# Re-emission and shadowing in a spherical-cap pit

The wall of a pit in a growing film blocks part of its own view of the gas, which we call **shadowing**. A molecule that fails to stick on the wall leaves it and can strike it again, which we call **re-emission**. Take a pit shaped as a spherical cap, with mouth radius $a$ and depth $H$, and a precursor with sticking probability $s$. Under the premises below, the deposition per unit area is the same at every point of the wall, and its ratio to the deposition on the flat surface is

$$\eta=\frac{1}{1+sH^2/a^2}.\tag{1}$$

Derivation 1 obtains this by solving an integral equation for the flux on the wall. Derivation 2 obtains it by following single molecules and counting where they end.

## Shared premises

- **P1, shape.** The pit is a single spherical cap cut into a flat, horizontal surface, with the gas above. The shape is held fixed while the transport is calculated.
- **P2, free flight.** Molecules move in straight lines inside the pit, with no collisions or reactions in the gas.
- **P3, supply.** One species deposits. Its molecules arrive at the plane of the flat surface with a flux $\Gamma_0$ that is uniform over the plane and isotropic over the downward directions.
- **P4, sticking.** Of the molecules that strike a surface element, a fraction $s$ is built into the film at that element, with $0<s\le1$. This fraction is the same on the wall and on the flat, and does not depend on direction, speed or flux.
- **P5, re-emission.** The remaining fraction $1-s$ leaves from the point of impact, chemically unchanged and with the cosine law. There is no surface diffusion.

A *flux* is a number of molecules per unit time and per unit area of the surface that they strike. The *intensity* $L$ is a number per unit time, per unit solid angle and per unit area normal to the direction of flight, summed over speeds. The angle $\theta$ is measured from the surface normal, and wall normals point into the gas.

An intensity that is the same in all directions of a hemisphere carries the flux

$$\int L\cos\theta\,d\Omega=2\pi L\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi L.\tag{2}$$

The **cosine law** is this distribution of directions. For a single molecule it means that the azimuth is uniform and that $\theta$ has the probability density

$$w(\theta)=2\sin\theta\cos\theta,\qquad 0\le\theta\le\pi/2.\tag{3}$$

By P3 the incoming molecules cross the plane of the flat surface with this same law. Molecules that leave the flat or emerge from the pit travel upward, away from that plane. The flat therefore receives $\Gamma_0$ and incorporates $s\Gamma_0$.

## Geometry of the cap

Let $R$ be the radius of the sphere to which the wall belongs. The plane of the flat surface divides this sphere into the **wall** below and an imaginary **lid** above. The disc between them is the **mouth**. The centre of the sphere lies a distance $|R-H|$ from the plane, so $R^2=a^2+(R-H)^2$ and

$$a^2=H(2R-H),\qquad R=\frac{a^2+H^2}{2H}.\tag{4}$$

With a polar angle $\vartheta$ measured at the centre from the bottom of the pit, and an azimuth $\varphi$, the area element is $R^2\sin\vartheta\,d\vartheta\,d\varphi$. The rim lies at $\cos\vartheta=1-H/R$, so the wall has the area

$$A=2\pi RH=\pi(a^2+H^2).\tag{5}$$

The fraction $f$ of the sphere taken up by the wall, and its complement, are

$$f=\frac{A}{4\pi R^2}=\frac{H}{2R}=\frac{H^2}{a^2+H^2},\qquad 1-f=\frac{a^2}{a^2+H^2}=\frac{\pi a^2}{A}.\tag{6}$$

These relations hold for $0<H<2R$. That range includes shallow dishes ($H<a$), the hemisphere ($H=a$) and pits with an overhanging rim ($H>a$). The cavity is the intersection of a ball with a half-space and is therefore convex. Every wall point sees every other wall point, and a straight path that starts on the wall either meets the wall again or leaves through the mouth.

## Derivation 1: the integral equation for the flux

### Step 1. Write the balance at a wall point

Let $\Gamma(\mathbf r)$ be the steady flux arriving at the wall point $\mathbf r$. It is the sum of a direct part $\Gamma_{\rm dir}(\mathbf r)$, which comes through the mouth, and a part re-emitted by the rest of the wall.

By P5 and Eq. (2), a wall element $dA'$ at $\mathbf r'$ emits the intensity $(1-s)\Gamma(\mathbf r')/\pi$. By P2 this intensity is constant along a line of flight. Let $d$ be the distance between the two points, and let $\theta$ and $\theta'$ be the angles between the joining line and the normals at $\mathbf r$ and $\mathbf r'$. Seen from $\mathbf r$, the element subtends the solid angle $d\Omega=\cos\theta'\,dA'/d^2$. Multiplying the intensity by $\cos\theta\,d\Omega$ and integrating over the wall gives

$$\Gamma(\mathbf r)=\Gamma_{\rm dir}(\mathbf r)+(1-s)\int_{\rm wall}K(\mathbf r,\mathbf r')\,\Gamma(\mathbf r')\,dA',\qquad K=\frac{\cos\theta\cos\theta'}{\pi d^2}.\tag{7}$$

### Step 2. Evaluate the kernel

Both normals point to the centre of the sphere. The centre and the two wall points form an isosceles triangle with two sides $R$, base $d$ and base angles $\theta$ and $\theta'$. Hence

$$\cos\theta=\cos\theta'=\frac{d}{2R},\qquad K=\frac{1}{\pi d^2}\,\frac{d^2}{4R^2}=\frac{1}{4\pi R^2}.\tag{8}$$

The two cosines cancel the inverse square of the distance, and the kernel has the same value for every pair of points.

### Step 3. Find the direct flux

By Eq. (2), the weight $\cos\theta\,d\Omega/\pi$ integrates to 1 over the hemisphere of directions at $\mathbf r$. The directions in which the wall is seen contribute

$$\int_{\rm wall}K\,dA'=\frac{A}{4\pi R^2}=f.$$

Because the cavity is convex, all other directions look out through the mouth, and together they have the weight $1-f$. Along each of them the intensity is $\Gamma_0/\pi$, by P3. Therefore

$$\Gamma_{\rm dir}=(1-f)\,\Gamma_0\tag{9}$$

at every wall point. For $s=1$ there is no re-emission, and Eq. (9) is the whole flux. This defines the pure shadowing ratio

$$\eta_{\rm sh}=1-f=\frac{1}{1+H^2/a^2}.\tag{10}$$

### Step 4. Solve

Let $\bar\Gamma$ be the average of $\Gamma$ over the wall area. With the constant kernel, the integral in Eq. (7) equals $A\bar\Gamma/(4\pi R^2)=f\bar\Gamma$, so

$$\Gamma(\mathbf r)=\Gamma_{\rm dir}(\mathbf r)+(1-s)f\,\bar\Gamma.\tag{11}$$

By Eq. (9) the right side does not depend on $\mathbf r$. Any integrable solution is thus uniform, and $\Gamma=\bar\Gamma$. What remains is one linear equation,

$$\Gamma=(1-f)\Gamma_0+(1-s)f\,\Gamma.$$

Since $(1-s)f<1$, it has one solution. The wall incorporates $s\Gamma$ and the flat incorporates $s\Gamma_0$, so

$$\eta=\frac{\Gamma}{\Gamma_0}=\frac{1-f}{1-(1-s)f}=\frac{1}{1+s\,f/(1-f)}.\tag{12}$$

Equation (6) gives $f/(1-f)=H^2/a^2$, which turns Eq. (12) into Eq. (1).

The **re-emission correction** is the factor by which this result exceeds pure shadowing:

$$G=\frac{\eta}{\eta_{\rm sh}}=\frac{1}{1-(1-s)f}=\frac{a^2+H^2}{a^2+sH^2}.\tag{13}$$

### Step 5. Check the particle balance

The wall incorporates $s\Gamma A$ molecules per unit time and emits $(1-s)\Gamma A$. The kernel is symmetric, so a fraction $f$ of the emission returns to the wall and a fraction $1-f$ escapes. Incorporation and escape add up to

$$\Gamma A\,[s+(1-s)(1-f)]=\Gamma A\,[1-(1-s)f]=(1-f)A\,\Gamma_0=\pi a^2\Gamma_0,$$

which is the rate at which molecules enter the mouth.

## Derivation 2: the fate of single molecules

This route starts again from the premises and from Eqs. (3) to (6). Treat each impact as an independent random trial: the molecule sticks with probability $s$, or else leaves in a direction drawn from Eq. (3). Let $\Phi_0=\int\Gamma_0\,dt$ be the dose that the flat receives during an exposure. All counts below are expectation values.

### Step 1. Find where one flight ends

Launch a molecule from any point of the complete sphere, at an angle $\theta$ to the inward normal, and follow its line until it meets the sphere again. Put the origin at the centre and choose axes so that the start is $(0,0,-R)$ and the direction is $(\sin\theta,0,\cos\theta)$. After a path length $\ell$, the squared distance from the centre is $R^2-2R\ell\cos\theta+\ell^2$. It returns to $R^2$ at $\ell=2R\cos\theta$, so the end point is

$$(R\sin2\theta,\;0,\;R\cos2\theta).$$

Let $\psi$ be the angle at the centre between the start and the end. Then $\cos\psi=-\cos2\theta$, which rises from $-1$ to $1$ as $\theta$ goes from $0$ to $\pi/2$. Write $u=\cos\psi$. Since $du=4\sin\theta\cos\theta\,d\theta$, the cosine law becomes

$$w(\theta)\,d\theta=\tfrac12\,du,\qquad -1\le u\le1.\tag{14}$$

Thus $u$ is uniform, and so is the azimuth about the normal. The area element of the sphere in these variables is $R^2\,du\,d\varphi$. **The end point is therefore uniformly distributed over the complete sphere, whatever the starting point.**

For a molecule re-emitted from the wall, an end point on the lid means that it has crossed the mouth and escaped. This has probability $1-f$. With probability $f$ the end point lies on the wall, and it is then uniformly distributed over the wall.

### Step 2. Find where the first impact falls

Entering molecules start on the mouth, which is not part of the sphere, so Step 1 does not apply to them directly. Consider an auxiliary arrangement with no solid, in which the complete sphere is an imaginary surface in a uniform, isotropic, collisionless gas. Let each side of any surface element in this gas receive the dose $\Phi_0$.

Tracks enter this sphere uniformly over its surface and with the cosine law. By Step 1, the exit point of a track is uniform over the sphere and independent of its entry point.

Now select the tracks that cross the mouth disc downward. These are the tracks that enter through the lid and exit through the part of the sphere that was the wall. They cross the disc uniformly and with the cosine law, so they have the same distribution as the molecules entering the real pit. Their exit points are consequently distributed like the real first impacts.

The condition on the entry point leaves the distribution of the exit point unchanged, because the two are independent. The condition on the exit point restricts a uniform distribution to the wall. **The first impact is therefore uniformly distributed over the wall.**

As a check, the number of selected tracks is

$$4\pi R^2\Phi_0\,(1-f)f=\pi H(2R-H)\,\Phi_0=\pi a^2\Phi_0,$$

which is the dose times the area of the mouth.

### Step 3. Sum over the number of impacts

Every entering molecule makes a first impact. After any impact it makes another if it fails to stick and its next flight ends on the wall. The probability of this is

$$p=(1-s)f,\tag{15}$$

wherever the impact took place. By independence, a molecule makes at least $n$ impacts with probability $p^{\,n-1}$, and it sticks at the $n$th with probability $s\,p^{\,n-1}$. The mean number of impacts $\langle n\rangle$ and the probability $P$ that the pit captures the molecule are geometric series:

$$\langle n\rangle=\sum_{n=1}^{\infty}p^{\,n-1}=\frac{1}{1-p},\qquad P=\sum_{n=1}^{\infty}s\,p^{\,n-1}=\frac{s}{1-p}.\tag{16}$$

From Eq. (6), $1-p=(a^2+sH^2)/(a^2+H^2)$, so

$$P=\frac{s\,(a^2+H^2)}{a^2+sH^2}.\tag{17}$$

### Step 4. Spread the captured molecules over the wall

The first impact is uniform by Step 2, and each later impact is uniform by Step 1. The chance of sticking does not depend on position, so the deposit is uniform too.

During the exposure $\pi a^2\Phi_0$ molecules enter, and a fraction $P$ of them stays on the area $A=\pi(a^2+H^2)$. The flat gains $s\Phi_0$ molecules per unit area. The ratio is

$$\eta=\frac{\pi a^2\Phi_0\,P}{A\,s\Phi_0}=\frac{a^2}{a^2+H^2}\cdot\frac{a^2+H^2}{a^2+sH^2}=\frac{1}{1+sH^2/a^2},$$

which is Eq. (1). Comparison of Eqs. (13) and (16) also shows that $G=\langle n\rangle$. The re-emission correction equals the mean number of impacts that an entering molecule makes in the pit.

## What each route assumes

Both routes use P1 to P5, and neither expands in $H/a$ or in $s$. Equation (1) therefore holds for every $H/a>0$ and every $0<s\le1$ within those premises. The routes use the premises at different steps.

| Premise | Derivation 1 | Derivation 2 |
|---|---|---|
| P1, spherical wall | Makes the kernel constant | Fixes the end point of a flight at $\cos\psi=-\cos2\theta$ |
| P2, free flight | Keeps the intensity constant along a line | Makes each flight a straight chord |
| P3, isotropic supply | Makes the direct flux uniform | Makes the first impact uniform |
| P4, constant $s$ | Takes $1-s$ outside the integral | Gives each impact the same chance of sticking |
| P5, cosine re-emission | Gives the emitted intensity $(1-s)\Gamma/\pi$ | Gives the density $w(\theta)$ of launch angles |

### Particular to Derivation 1

This route assumes a **steady state**, since Eq. (7) sets the emission at one instant against the arrival at the same instant. It works with mean fluxes and needs no statement about correlations between the successive impacts of one molecule. Uniformity is a conclusion of Eq. (11), and so is uniqueness.

The same equation allows P4 to be relaxed. If $s$ varies over the wall, the factor $1-s(\mathbf r')$ moves inside the integral of Eq. (7), but that integral is still independent of $\mathbf r$. The arriving flux stays uniform and equals $\Gamma_0/(1+\bar sH^2/a^2)$, where $\bar s$ is the area average of $s$ over the wall. The local deposition is then proportional to $s(\mathbf r)$.

### Particular to Derivation 2

This route assumes **independent trials**: neither sticking nor the direction of departure depends on the earlier history of the molecule. In return it gives the whole distribution of the number of impacts, since a molecule makes $n$ and no more with probability $(1-p)\,p^{\,n-1}$. It also shows that a fraction $1-s/P=p$ of the deposit in the pit comes from molecules that were re-emitted at least once.

It needs no steady state, because flight times and residence times do not enter the count. The supply may be pulsed, provided that $s$ and the shape stay fixed and that the count is taken after every molecule has stuck or escaped.

### The role of isotropy in both routes

Keep the supply uniform over the plane, but give it any angular distribution. Every molecule that enters still strikes the wall, so the wall average of the direct flux is $\pi a^2\Gamma_0/A=(1-f)\Gamma_0$. Averaging Eq. (11) over the wall then gives $\bar\Gamma=\eta\Gamma_0$, with $\eta$ from Eq. (1), and

$$\Gamma(\mathbf r)=\Gamma_{\rm dir}(\mathbf r)+(1-s)f\eta\,\Gamma_0.\tag{18}$$

Derivation 2 agrees, because Eq. (17) does not depend on where the first impact falls. Equation (1) thus gives the *mean* deposition for any angular distribution of the supply, and isotropy is what makes the deposition uniform.

### The meaning of the sticking probability in both routes

P4 and P5 make incorporation the sole way of losing a molecule at the surface. Suppose that an impact can also convert it, with a constant probability $\gamma\le1-s$, into a product that deposits nothing. The re-emitted fraction in Eqs. (7) and (15) becomes $1-s-\gamma$. The factor $s$ that turns arrivals into deposit is common to wall and flat and cancels, which leaves

$$\eta=\frac{1}{1+(s+\gamma)H^2/a^2},\qquad s+\gamma=\frac{a^2}{H^2}\left(\frac1\eta-1\right).\tag{19}$$

A deposition ratio read from such a pit therefore determines the total loss probability $s+\gamma$.

## Model numbers: silyl radicals on amorphous silicon

Model a depression in a rough amorphous silicon film as one spherical-cap pit, supplied with silyl radicals (SiH₃) under P1 to P5. Take an assumed sticking probability $s$ = 0.3, no other loss channel, and a mouth radius of 40 nm. The numbers below belong to this model.

| $H$ (nm) | $f$ | $\eta_{\rm sh}$ | $G=\langle n\rangle$ | $\eta$ | $P$ |
|---|---|---|---|---|---|
| 10 | 0.0588 | 0.941 | 1.04 | 0.982 | 0.313 |
| 20 | 0.200 | 0.800 | 1.16 | 0.930 | 0.349 |
| 40 | 0.500 | 0.500 | 1.54 | 0.769 | 0.462 |
| 80 | 0.800 | 0.200 | 2.27 | 0.455 | 0.682 |

The third row is the hemisphere, for which $\eta=1/(1+s)$. Re-emission raises its deposition ratio from 1/2 to 0.769, and re-emitted radicals supply 35 % of its deposit. An additional assumed loss probability $\gamma$ = 0.1 would lower the ratio to 0.714, by Eq. (19).

The deposition ratio $\eta$ is plotted against the depth $H$ for $a$ = 40 nm and $s$ = 0.3, without and with the additional loss $\gamma$ = 0.1, together with the pure shadowing ratio $\eta_{\rm sh}$. All three curves fall from 1 as the pit deepens, but pure shadowing halves the deposition already at the hemisphere, whereas re-emission postpones this to $H=a/\sqrt{s}$ = 73 nm. The additional loss takes back part of that gain and moves the halving depth to 63 nm.

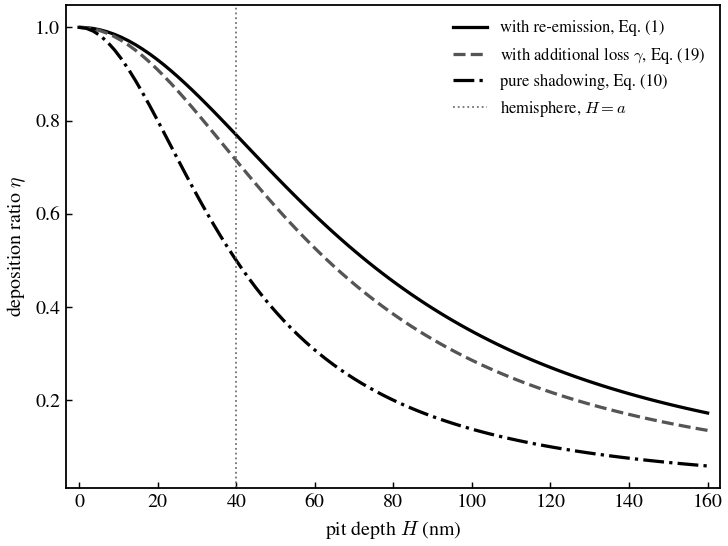

To connect this with roughness, let each incorporated radical add the same volume on the wall and on the flat, and let growth proceed along the local normal. While the flat rises by $dh$, the bottom of the pit rises by $\eta\,dh$. At the instant when the pit is a spherical cap, its depth therefore changes at the rate

$$\frac{dH}{dh}=1-\eta=\frac{sH^2}{a^2+sH^2}=fP.\tag{20}$$

This rate is positive, so the pit initially deepens. Pure shadowing would give the rate $f$, and re-emission multiplies it by the capture probability $P$. That factor tends to $s$ as $H/a\to0$ and to 1 as $H/a\to\infty$. In the model, the pit of depth 10 nm deepens by 0.0184 nm per nanometre of growth on the flat, against 0.0588 nm for pure shadowing. The hemisphere deepens by 0.231 nm per nanometre.

The sign of the rate depends on P3. Under a beam at normal incidence the bottom of the pit receives the full direct flux $\Gamma_0$, and Eq. (18) gives $dH/dh=-(1-s)f\eta$. The same model hemisphere then initially becomes shallower, by 0.269 nm per nanometre of growth on the flat.